# Steady interfacial nitrogen coverage under NO incorporation and removal by atomic oxygen

## Statement

Let the interface between silicon and its thermal oxide contain a fixed number of equivalent sites, each either free or holding one nitrogen atom. The coverage $\theta$ is the expected fraction of sites that hold nitrogen. The gas contains NO at partial pressure $p_{\mathrm{NO}}$ and ozone-derived atomic oxygen at partial pressure $p_{\mathrm O}$. With

$$u=a\,p_{\mathrm{NO}},\qquad v=r\,p_{\mathrm O},\qquad k=u+v,$$

the coverage obeys

$$\frac{d\theta}{dt}=u(1-\theta)-v\theta ,$$

and tends from any initial value $\theta(0)$ to

$$\boxed{\;\theta_\infty=\frac{a\,p_{\mathrm{NO}}}{a\,p_{\mathrm{NO}}+r\,p_{\mathrm O}},\qquad \tau=\frac{1}{a\,p_{\mathrm{NO}}+r\,p_{\mathrm O}}\;}$$

according to $\theta(t)=\theta_\infty+[\theta(0)-\theta_\infty]e^{-t/\tau}$.

The premises are:

1. A free site is filled with probability $u\,dt$ in a short time $dt$.
2. A filled site loses its nitrogen with probability $v\,dt$ and is then free again.
3. These are the two kinds of event in the model, and the sites evolve independently of one another.
4. The coefficients $a$ and $r$ and both pressures are constant in time, and $k>0$.

The pressures are those at the outer oxide surface, after any reactions in the gas. In particular, $p_{\mathrm O}$ is the pressure of atomic oxygen, not of ozone. The coefficients $a$ and $r$ include steady transport through an oxide of fixed thickness as well as the reaction at the interface. Their unit is Pa⁻¹ s⁻¹, so $u$ and $v$ are rates per site.

## Smallest model: one site

One site with two states, free (0) and filled (1), contains the whole result. Write their probabilities as a column $P=(P_0,P_1)^{\mathsf T}$ with $P_0+P_1=1$. For a single site the expected coverage is $\theta=P_1$. The two kinds of event give

$$\frac{dP}{dt}=KP,\qquad K=\begin{pmatrix}-u&v\\u&-v\end{pmatrix}.$$

Each column of $K$ sums to zero, which keeps the total probability equal to one.

**Solution.** Direct multiplication gives $K^2=-kK$, hence $K^n=(-k)^{n-1}K$ for $n\ge 1$. The exponential series then sums to

$$e^{Kt}=I+K\sum_{n=1}^{\infty}\frac{(-k)^{n-1}t^n}{n!}=I+\frac{1-e^{-kt}}{k}\,K .$$

The second component of $KP(0)$ is $uP_0(0)-vP_1(0)=u-kP_1(0)$. Therefore

$$P_1(t)=P_1(0)+\left(1-e^{-kt}\right)\left[\frac{u}{k}-P_1(0)\right].$$

This is the stated law, with $\theta_\infty=u/k$ and $\tau=1/k$. The eigenvalues of $K$ are $0$ and $-k$: the first belongs to the steady state, the second to the approach.

For an initially nitrogen-free site,

$$P_1(t)=\frac{u}{u+v}\left[1-e^{-(u+v)t}\right].$$

Its initial slope is $u$, the filling rate alone, while its time constant contains both rates. Removal acts on nitrogen already present, so it doesn't enter the initial slope.

## Numerical case

Take a model interface with $p_{\mathrm{NO}}$ = 30 Pa and $p_{\mathrm O}$ = 0.1 Pa. The assumed coefficients are $a$ = 2 × 10⁻⁵ Pa⁻¹ s⁻¹ and $r$ = 3 × 10⁻³ Pa⁻¹ s⁻¹. They give

- a filling rate $u$ = 6.00 × 10⁻⁴ s⁻¹;
- a removal rate $v$ = 3.00 × 10⁻⁴ s⁻¹;
- a steady coverage $\theta_\infty$ = 0.667;
- a time constant $\tau$ = 1110 s.

With an assumed site density of 5 × 10¹⁴ cm⁻², the steady areal density of nitrogen is 3.33 × 10¹⁴ cm⁻². These values belong to the model.

From an empty start, the time needed to reach a fraction $f$ of the steady coverage follows from $1-e^{-t/\tau}=f$:

$$t_f=\tau\ln\frac{1}{1-f}.$$

For $f$ = 0.9 this is 2560 s.

## Two sites: the same coverage, one more decay rate

Two sites show what changes when the interface is enlarged. Let $Q_n$ be the probability that $n$ of them are filled, with $n=0,1,2$. Two free sites offer two chances of filling, and two filled sites offer two chances of removal. Thus $dQ/dt=K_2Q$ with

$$K_2=\begin{pmatrix}-2u&v&0\\2u&-(u+v)&2v\\0&u&-2v\end{pmatrix}.$$

The characteristic polynomial is

$$\det(\lambda I-K_2)=\lambda(\lambda+k)(\lambda+2k),$$

so the eigenvalues are $0$, $-k$ and $-2k$. The coverage is $\theta=cQ$ with the row $c=(0,\tfrac12,1)$. Multiplication gives

$$cK_2=u\,(1,1,1)-k\,c .$$

Since $Q_0+Q_1+Q_2=1$, it follows that $d\theta/dt=u-k\theta$. This is the one-site equation. The decay at rate $2k$ is absent from the coverage.

It does appear in the probability that both sites are filled. For an empty start and independent sites, this probability is

$$Q_2(t)=\theta(t)^2=\theta_\infty^2\left(1-2e^{-kt}+e^{-2kt}\right).$$

The table compares the two matrix models with the general formula, all starting without nitrogen. The second and third columns come from the matrix exponentials, and the fourth from $\theta_\infty(1-e^{-t/\tau})$.

| Time (s) | One site, $P_1$ | Two sites, $Q_1/2+Q_2$ | General $\theta(t)$ | Both filled, $Q_2$ |
|---:|---:|---:|---:|---:|
| 500 | 0.242 | 0.242 | 0.242 | 0.0584 |
| 1500 | 0.494 | 0.494 | 0.494 | 0.244 |
| 4500 | 0.655 | 0.655 | 0.655 | 0.429 |

The three coverage columns agree in every row.

## Proof for any number of sites

Let $p_i(t)$ be the probability that site $i$ holds nitrogen, for $i=1,\dots,N$. Premises 1 to 3 give

$$\frac{dp_i}{dt}=u(1-p_i)-vp_i .$$

The coverage is $\theta=N^{-1}\sum_i p_i$. Averaging the $N$ equations gives

$$\frac{d\theta}{dt}=u(1-\theta)-v\theta=-k(\theta-\theta_\infty).$$

Hence $\theta-\theta_\infty$ decays as $e^{-kt}$, which proves the statement for every $N\ge1$. The initial arrangement of nitrogen over the sites matters for the coverage through its mean $\theta(0)$ alone.

**Fluctuations.** In the steady state, the number $n$ of filled sites is the sum of $N$ independent variables that equal 1 with probability $\theta_\infty$ and 0 otherwise. It therefore has the binomial distribution

$$Q_n=\binom{N}{n}\theta_\infty^n(1-\theta_\infty)^{N-n}.$$

The variance of the instantaneous filled fraction $n/N$ is

$$\operatorname{Var}\!\left(\frac nN\right)=\frac{\theta_\infty(1-\theta_\infty)}{N}.$$

The standard deviation in the numerical case is 0.471 for one site and 0.333 for two. A patch of 100 nm² has 500 sites at the assumed density, and its standard deviation is 0.0211. The expected coverage is the same in all three cases; the spread about it falls as $N^{-1/2}$.

## The steady state as a turnover

For $u,v>0$, the steady coverage is a balance of continuing events. A free site waits a mean time $1/u$ before it is filled, because its waiting time has the density $ue^{-ut}$. A filled site likewise keeps its nitrogen for a mean time $1/v$. The fraction of a mean cycle spent filled is

$$\frac{1/v}{1/u+1/v}=\frac{u}{u+v}=\theta_\infty .$$

In the numerical case the mean free time is 1670 s, the mean filled time 3330 s and the mean cycle 5000 s. The relaxation time is shorter than either waiting time, since $1/(u+v)$ is smaller than both $1/u$ and $1/v$.

## Consequences for the gas mixture

**The pressure ratio sets the coverage.** For $p_{\mathrm{NO}}>0$, division by $a\,p_{\mathrm{NO}}$ gives

$$\theta_\infty=\left(1+\frac{r}{a}\,\frac{p_{\mathrm O}}{p_{\mathrm{NO}}}\right)^{-1}.$$

Multiplying both pressures by the same factor $s>0$ leaves $\theta_\infty$ unchanged and divides $\tau$ by $s$.

**Either pressure speeds the approach.** For positive $a$, $r$ and pressures,

$$\frac{\partial\theta_\infty}{\partial p_{\mathrm O}}=-\frac{ur}{k^2}<0,\qquad \frac{\partial\theta_\infty}{\partial p_{\mathrm{NO}}}=\frac{av}{k^2}>0 .$$

More atomic oxygen lowers the steady coverage and more NO raises it, but both increase $k$ and shorten $\tau$.

More atomic oxygen makes the coverage level off lower and sooner, as the plot of $\theta(t)=\theta_\infty(1-e^{-t/\tau})$ shows for four values of $p_{\mathrm O}$, with $p_{\mathrm{NO}}$ = 30 Pa, $a$ = 2 × 10⁻⁵ Pa⁻¹ s⁻¹ and $r$ = 3 × 10⁻³ Pa⁻¹ s⁻¹ held fixed. All four curves leave the origin with the same slope $u$ and separate as removal sets in.

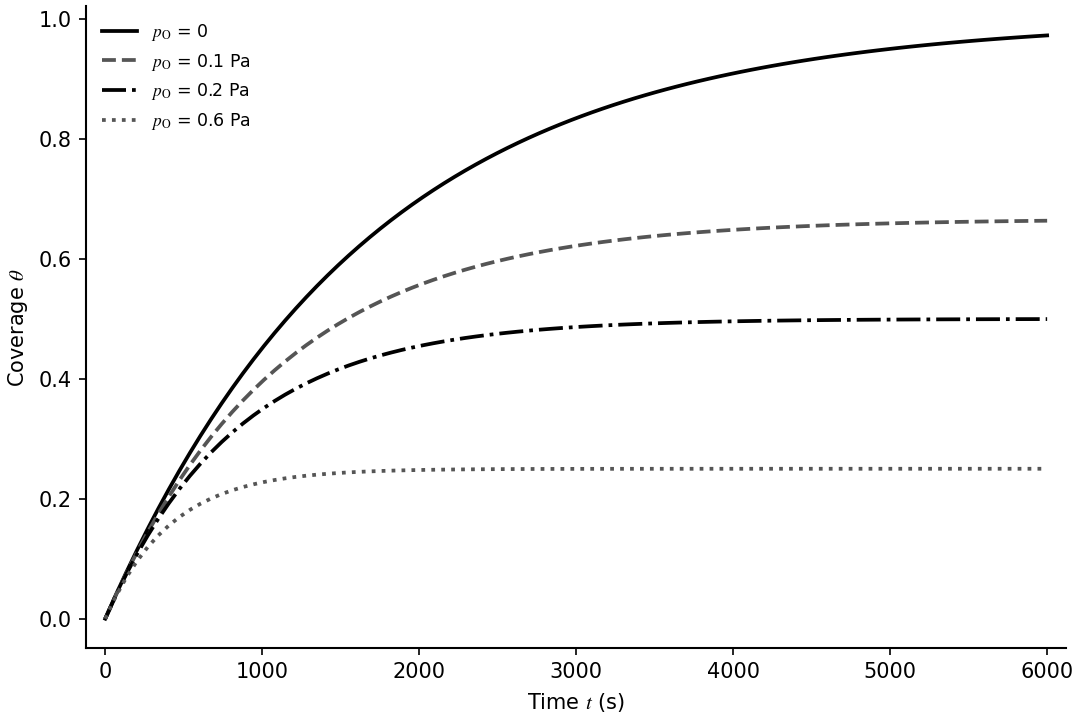

**Half coverage.** Setting $u=v$ gives $p_{\mathrm O}=a\,p_{\mathrm{NO}}/r$. At the stated NO pressure this is 0.200 Pa, and the time constant becomes $1/(2u)$ = 833 s.

**Rates from a transient.** The two results can be inverted:

$$a=\frac{\theta_\infty}{\tau\,p_{\mathrm{NO}}},\qquad r=\frac{1-\theta_\infty}{\tau\,p_{\mathrm O}},$$

for nonzero pressures. The steady coverage alone fixes the ratio $r/a$ when the pressures are known; the time constant supplies the scale of both coefficients.

**Limiting mixtures.** With $p_{\mathrm O}=0$ and $u>0$, the coverage tends to 1 with time constant $1/u$. With $p_{\mathrm{NO}}=0$ and $v>0$, it tends to 0 with time constant $1/v$. The mixture joins these two limits by adding their rates.